# Facet-limited mask thickness

**The statement.** A mask line of height $H$ has vertical sidewalls that are not eroded directly. From each upper corner grows a plane facet, inclined at the angle $\phi$ to the horizontal and receding along its own normal at the rate $V$. Provided that $V/\cos\phi$ exceeds the erosion rate of the flat top, the edge of the mask stays in place for a time $t$ if and only if

$$H\ \ge\ \frac{Vt}{\cos\phi}. \tag{1}$$

After the wall height has been used up, and for as long as any mask remains, each edge recedes at the rate

$$U=\frac{V}{\sin\phi}. \tag{2}$$

**1. On the premises.** The line is straight and infinitely long, so one cross-section describes it. The coordinate $x$ is horizontal, $z$ points upward, and the base of the mask is at $z=0$. At $t=0$ the mask fills the rectangle $0\le x\le W$, $0\le z\le H$. The process is symmetric about $x=W/2$, and we follow the left half.

- **P1.** The mask is a rigid, homogeneous solid that changes shape by losing material at its exposed surface. Nothing is deposited on it, and all rates are constant in time.
- **P2.** The flat top descends at the rate $V_0>0$. The normal erosion rate of the vertical walls is zero.
- **P3.** At $t=0$ a facet plane passes through each upper corner, rising toward the middle of the line at the angle $\phi$, with $0<\phi<\pi/2$. It keeps its orientation and moves into the solid at the normal rate $V$.
- **P4.** The mask at time $t$ is the part of the initial rectangle that lies beneath the top plane and both facet planes.

Let $z_s(x,t)$ be the height of the lowest of these planes above the point $x$. The *edge* $x_e(t)$ is the smallest $x\ge0$ at which $z_s\ge0$, which is the outermost point still covered by the mask. The edge *survives* as long as $x_e=0$.

**2. On why the rate is divided by the cosine and the sine.** The outward unit normal of the left facet is $\mathbf n=(-\sin\phi,\cos\phi)$, which points upward and away from the line. By P3 the plane starts at the corner $\mathbf p_0=(0,H)$ and moves the distance $Vt$ against $\mathbf n$. Its points $\mathbf p=(x,z)$ therefore satisfy $\mathbf n\cdot(\mathbf p-\mathbf p_0)=-Vt$, or

$$-x\sin\phi+(z-H)\cos\phi=-Vt. \tag{3}$$

Solving for $z$ gives the height of the facet plane,

$$z_f(x,t)=H+x\tan\phi-Rt,\qquad R\equiv\frac{V}{\cos\phi}. \tag{4}$$

Now differentiate (3) along any path that stays in the moving plane:

$$-\dot x\sin\phi+\dot z\cos\phi=-V.$$

This relation fixes the normal component of the velocity and leaves the tangential component free. A point held on a vertical line has $\dot x=0$ and descends at $R=V/\cos\phi$. A point held on a horizontal line has $\dot z=0$ and moves inward at $U=V/\sin\phi=R\cot\phi$. Both speeds exceed $V$, since the sine and cosine are less than one.

The products $V\sin\phi$ and $V\cos\phi$ are the inward and downward speeds of a point that travels along the normal. Such a point leaves the wall at once. The fate of the edge is decided by the intersections of the facet with the wall and with the base, so the quotients $R$ and $U$ are the speeds that enter.

**3. On whether a facet forms.** The right facet plane is the mirror image of (4), with $W-x$ in place of $x$. On the left half it lies above the left facet plane by $(W-2x)\tan\phi$, so it removes nothing further there. By P2 and P4,

$$z_s(x,t)=\min\left[\,H-V_0t,\ \ H+x\tan\phi-Rt\,\right],\qquad 0\le x\le \frac W2. \tag{5}$$

The second entry is the smaller one where $x\tan\phi<(R-V_0)t$. The facet thus extends from the wall to

$$x_T=(R-V_0)\,t\cot\phi, \tag{6}$$

where it meets the top. This width is positive if and only if

$$g\equiv\frac{R}{V_0}=\frac{V}{V_0\cos\phi}>1. \tag{7}$$

The test compares two vertical rates. A facet with $V_0\cos\phi<V<V_0$ passes it, although its normal rate is below that of the top. If $g\le1$, the first entry of (5) is the minimum everywhere, the mask remains rectangular, and the thickness requirement is $H\ge V_0t$. From here on, (7) is a premise.

**4. On the thickness condition.** At $x=0$ the second entry of (5) is the smaller one, because $R>V_0$. The height of the remaining vertical wall is therefore

$$h(t)=z_s(0,t)=H-\frac{Vt}{\cos\phi}. \tag{8}$$

By the definition of the edge, $x_e=0$ if and only if $h\ge0$. This is condition (1). Equality is reached at the *breakthrough time*

$$t_b=\frac{H}{R}=\frac{H\cos\phi}{V}, \tag{9}$$

when the lower end of the facet arrives at the base.

A budget based on the loss from the top would ask for the thickness $V_0t$. Condition (1) asks for $Rt=gV_0t$, which is larger by the factor $g$. At breakthrough the top plane still stands at $H-V_0t_b=H(1-1/g)$, a positive height. Mask material left in the middle of the line therefore does not establish that the edge has survived.

**5. On the material balance.** Take $t\le t_b$ and $x_T\le W/2$. The area lost from the half section consists of a strip of width $W/2$ and thickness $V_0t$, together with a right triangle whose legs are $x_T$ and $(R-V_0)t$:

$$A=\frac{W}{2}V_0t+\frac{1}{2}(R-V_0)^2t^2\cot\phi.$$

Differentiating, and using (6) and $R=V/\cos\phi$, gives

$$\frac{dA}{dt}=\frac{W}{2}V_0+(R-V_0)\,x_T=V_0\left(\frac W2-x_T\right)+V\,\frac{x_T}{\cos\phi}.$$

Here $W/2-x_T$ is the length of the flat top in the half section, and $x_T/\cos\phi$ is the slant length of the facet. Each face contributes its length times its normal rate, and the wall contributes nothing. The wall becomes shorter because the facet consumes it from above, which is consistent with its zero erosion rate in P2.

**6. On the recession.** For $t>t_b$ the facet plane lies below the base at $x=0$. Since $z_f$ increases with $x$, the edge is the point where $z_f=0$. From (4),

$$x_e(t)=(Rt-H)\cot\phi=\frac{Vt-H\cos\phi}{\sin\phi}=\frac{V}{\sin\phi}\,(t-t_b). \tag{10}$$

The time derivative of (10) is the rate (2). The velocity of the edge jumps from zero to $U$ at $t_b$, while its position is continuous. Both edges move, so the covered width is $W-2x_e$ and shrinks at twice the rate $U$.

The initial height enters (10) through $t_b$ and does not affect the rate. An extra thickness $\Delta H$ delays breakthrough by $\Delta H/R$. At a fixed time after the delayed breakthrough, it reduces the recession of each edge by $\Delta H\cot\phi$.

**7. On the line width and the end of the recession.** The two facets meet when $x_T=W/2$, which by (6) happens at

$$t_a=\frac{W\tan\phi}{2(R-V_0)},$$

if the mask lasts that long. From then on the line has a ridge of height $z_f(W/2,t)$, which descends at $R$. The ridge does not alter (8) or (10), because both follow from the left facet plane, and by comment 3 the right plane lies above it on the left half. The breakthrough time is thus independent of $W$, even for a line that loses its flat top first.

The function (5) is nondecreasing in $x$, so the highest point of the mask is at $x=W/2$. The mask vanishes when either entry of (5) reaches zero there, that is, at

$$t_v=\min\left[\frac{H}{V_0},\ \ t_b+\frac{W}{2U}\right]. \tag{11}$$

The first entry is the time at which the top reaches the base, and the second is the time at which the two edges meet. Both exceed $t_b$, the first because $g>1$. The recession law (10) holds on the interval $t_b\le t<t_v$.

**8. On the sharp corner and the inert wall.** Suppose that P3 is changed so that the mask starts with a facet of the same angle already cut, leaving a wall of height $h_0<H$. The facet plane then starts from $(0,h_0)$, and $h_0$ replaces $H$ in (3), (4) and (8). The survival condition becomes $h_0\ge Vt/\cos\phi$. The height that counts is that of the vertical part of the wall.

Suppose instead that P2 is changed so that the wall recedes at a normal rate $V_w>0$. It then stands at $x=V_wt$. As long as both wall and facet are present, (4) gives the wall height

$$z_f(V_wt,t)=H-\frac{(V-V_w\sin\phi)\,t}{\cos\phi}.$$

In this case the edge moves from the first instant, whatever the value of $H$. The waiting period expressed by (1) therefore depends on the premise $V_w=0$, to which we now return.

**9. On allowing some edge loss.** Let each edge be permitted to recede by a distance $\delta$, with $0\le\delta<W/2$. Because $z_s$ is nondecreasing in $x$, the requirement $x_e\le\delta$ is equivalent to $z_s(\delta,t)\ge0$. Both entries of (5) must then be nonnegative at $x=\delta$, which gives

$$H\ \ge\ \max\left[\,V_0t,\ \ \frac{Vt}{\cos\phi}-\delta\tan\phi\,\right]. \tag{12}$$

For $\delta=0$ this reduces to (1). Each unit of permitted recession saves $\tan\phi$ units of thickness, until the requirement has fallen to the top loss $V_0t$.

**10. On what the film beneath records.** The transfer of the pattern needs one more premise.

- **P5.** A thick film fills $z<0$. Where it is uncovered, its surface descends at a constant vertical rate $E$, independent of slope. Where it is covered, it is not etched.

An etch depth $D$ in the open areas takes the time $t=D/E$. With the selectivity of flat surfaces defined as $S=E/V_0$, condition (1) becomes

$$H\ \ge\ H_{\min}=\frac{RD}{E}=g\,\frac DS. \tag{13}$$

The selectivity that protects the edge is thus $S/g$.

Now let $t_b<t<t_v$. By (10), a point with $0<x<x_e$ was uncovered at the time $t_b+x/U$. Its depth at time $t$ is

$$d(x,t)=E\left(t-t_b-\frac xU\right).$$

This is linear in $x$, so the upper part of the film wall is a plane taper. Its angle $\psi$ to the horizontal satisfies

$$\tan\psi=\frac EU=\frac{E\sin\phi}{V}. \tag{14}$$

The taper reaches down to the depth $E(t-t_b)$ at $x=0$. The open floor lies at the depth $Et$, so a vertical wall of height $Et_b$ remains beneath the taper. The etched line has the width $W$ at its foot and $W-2x_e$ at its top.

**11. On which angle the facet takes.** So far $\phi$ and $V$ have been given quantities. They follow from an angular erosion law under three further premises.

- **P6.** Ions travel vertically downward with the flux $J$ per unit horizontal area. An ion that strikes at the angle $\theta$ to the surface normal removes on average $Y(\theta)$ atoms from a mask of atom density $N$. Reflected ions and neutral species remove nothing.
- **P7.** The yield $Y$ is continuous on $0\le\theta\le\pi/2$ and smooth inside this interval, with $Y(0)>0$. It takes its greatest value at a single angle, which lies strictly inside.
- **P8.** In place of P3 and P4, a plane of every inclination $0\le\theta<\pi/2$ starts from each upper corner and recedes at its own normal rate. The mask is the part of the initial rectangle beneath all of them.

For a vertical beam the angle of incidence equals the inclination of the surface. A surface element of unit area presents the horizontal area $\cos\theta$ to the beam, so it receives $J\cos\theta$ ions per unit time. Each ion removes the volume $Y/N$. The normal rate $v$ and the vertical rate $r$ are therefore

$$v(\theta)=\frac{J\,Y(\theta)\cos\theta}{N},\qquad r(\theta)=\frac{v(\theta)}{\cos\theta}=\frac{J\,Y(\theta)}{N}. \tag{15}$$

Since $Y$ is bounded, $v(\pi/2)=0$. The inert wall of P2 is thus a consequence of P6 and P7, and the top rate is $V_0=JY(0)/N$.

Each plane of P8 obeys (4) with its own angle and rate. Marking the results of P8 with a tilde, we have on the left half

$$\tilde z_s(x,t)=\min_\theta\left[\,H+x\tan\theta-r(\theta)\,t\,\right]. \tag{16}$$

At $x=0$ the term in $\tan\theta$ vanishes, and the wall height is $H-t\max_\theta r(\theta)$. Equations (8), (9) and (1) therefore hold unchanged if $\phi$ is taken as the angle of greatest yield, with

$$V=v(\phi),\qquad R=r(\phi),\qquad g=\frac{Y(\phi)}{Y(0)}. \tag{17}$$

By P7 this $g$ exceeds one, so (7) is satisfied.

The angle $\phi$ differs from the angle of greatest normal rate. Setting the derivative of $r=v/\cos\theta$ to zero gives $v'(\phi)=-V\tan\phi$, which is negative. The normal rate is already falling at the angle that decides the survival of the edge.

**12. On whether the facet is flat.** Where the minimum in (16) lies at an interior angle, the derivative of the bracket with respect to $\theta$ vanishes:

$$x=t\,r'(\theta)\cos^2\theta.$$

The minimising angle thus varies with $x/t$, and the facet of P8 is curved. Where that angle varies smoothly, its variation drops out of the first derivatives of (16), because the bracket is stationary. This leaves $\partial\tilde z_s/\partial x=\tan\theta$ and $\partial\tilde z_s/\partial t=-r(\theta)$. Each smooth piece of the surface therefore erodes at the rate that (15) assigns to its own slope.

A point $x$ is covered if the bracket in (16) is nonnegative for every $\theta$. After breakthrough, and while mask remains, the edge is consequently at

$$\tilde x_e(t)=\max_{0<\theta<\pi/2}\left[\,r(\theta)\,t-H\,\right]\cot\theta. \tag{18}$$

The choice $\theta=\phi$ reproduces (10), so $\tilde x_e\ge U(t-t_b)$. Let $\theta_e$ be the maximising angle. Since $H=Rt_b\ge r(\theta_e)\,t_b$, the bracket in (18) is at most $r(\theta_e)(t-t_b)$. The two bounds combine to

$$U\ \le\ \frac{\tilde x_e}{t-t_b}\ \le\ r(\theta_e)\cot\theta_e. \tag{19}$$

Because $\tilde x_e$ is positive, $r(\theta_e)>H/t=Rt_b/t$. As $t$ decreases to $t_b$, this forces $r(\theta_e)$ toward $R$, and by P7 it forces $\theta_e$ toward $\phi$. The upper bound in (19) then tends to $R\cot\phi=U$.

For the plane facet of P3 and P4, $V/\sin\phi$ is the rate of recession throughout. For the curved facet of P8 it is the initial rate, and (10) is a lower bound on the distance lost. Applying the argument of comment 9 to (16) gives the corresponding thickness for a permitted loss $\delta$:

$$H\ \ge\ \max_\theta\left[\,r(\theta)\,t-\delta\tan\theta\,\right]. \tag{20}$$

**13. A resist line in an argon-containing plasma.** Represent the action of the plasma on a model resist by the ion beam of P6, with the assumed yield law

$$Y(\theta)=Y_0\cos\theta\,\left(1+B\sin^2\theta\right).$$

With $c=\cos\theta$ this reads $Y/Y_0=(1+B)c-Bc^3$. The derivative with respect to $c$ is $1+B-3Bc^2$, and the second derivative is negative for positive $B$ and $c$. For $B>1/2$ there is therefore a single interior maximum, as P7 requires, with

$$\cos^2\phi=\frac{1+B}{3B},\qquad g=\frac23(1+B)\cos\phi.$$

The normal rate is $v=V_0\left[(1+B)c^2-Bc^4\right]$. For $B>1$ it peaks at a different angle, where $c^2=(1+B)/(2B)$.

The assumed parameters are an ion flux $J$ of 1.0 × 10¹⁶ cm⁻² s⁻¹, an atom density $N$ of 1.0 × 10²³ cm⁻³, a normal-incidence yield $Y_0$ of 1, a shape parameter $B$ of 3 and a film etch rate $E$ of 4 nm/s. All results below belong to this model. The line is 150 nm wide and 90 nm high, and the film is to be etched to a depth of 240 nm, which takes 60 s.

| Quantity | Formula | Value |
|---|---|---|
| Top rate | $V_0=JY_0/N$ | 1 nm/s |
| Selectivity | $S=E/V_0$ | 4 |
| Facet angle | $\phi$ | 48.2° |
| Yield ratio | $g$ | 1.78 |
| Normal rate of the facet | $V=gV_0\cos\phi$ | 1.19 nm/s |
| Descent rate along the wall | $R=V/\cos\phi$ | 1.78 nm/s |
| Recession rate of the edge | $U=V/\sin\phi$ | 1.59 nm/s |

The top loses 60.0 nm and keeps 30.0 nm, so the mask passes a budget based on the top alone. Condition (13), however, requires 106.7 nm, which is more than the mask has. Using the angle of greatest normal rate, 35.3°, in place of $\phi$ would give 98.0 nm and understate the requirement.

By (9), the facet reaches the base after 50.6 s. The mask would vanish at $t_v$ = 90 s, later than the end of the etch, so (10) applies. With plane facets each edge recedes by 14.9 nm, and the covered width falls to 120.2 nm. The resist retains a flat top 66.5 nm wide. By (14), the film acquires a taper at 68.3° over its upper 37.5 nm, above a vertical wall of 202.5 nm.

With the curved facet of P8 the breakthrough time is the same. Numerical maximisation of (18) gives an angle of 43.4° at the edge and a recession of 16.2 nm, larger than the plane-facet value, in agreement with (19).

The lower end of the facet slides down the wall until $t_b$ = 50.6 s and only then moves inward along the base, as the profiles (5) of the left half of this line show at $t_b/2$, at $t_b$ and at the end of the etch. At that last time, 60 s, the edge has receded although the middle of the line is still 30.0 nm thick. The curved profile (16), drawn for the same time, lies close to the plane facet near the base and departs from it toward the top, where it leaves a narrower flat.

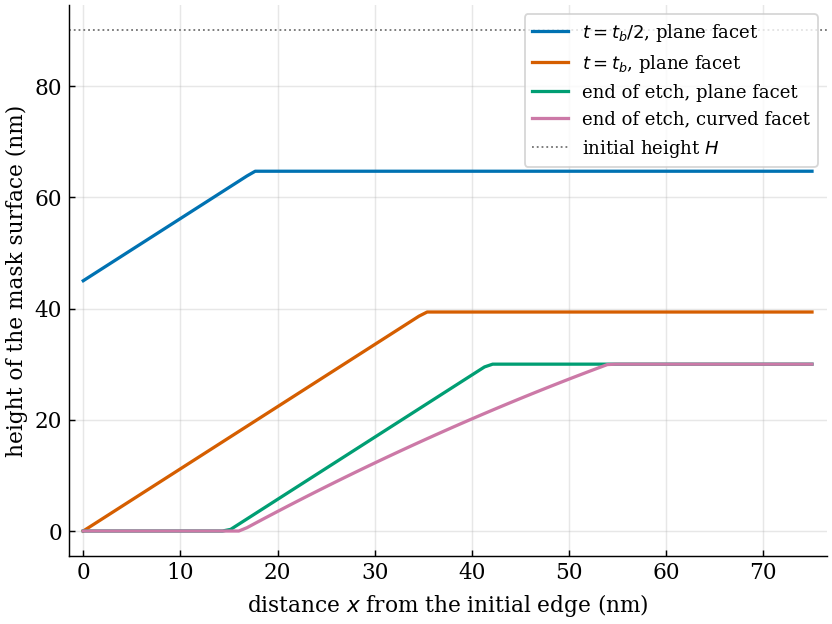

If a loss of 5 nm per edge is permitted, the required thickness is 101.1 nm for the plane facet, from (12), and 101.2 nm for the curved facet, from (20). If no loss is permitted, both require 106.7 nm of resist, which is 1.78 times the thickness removed from the flat top.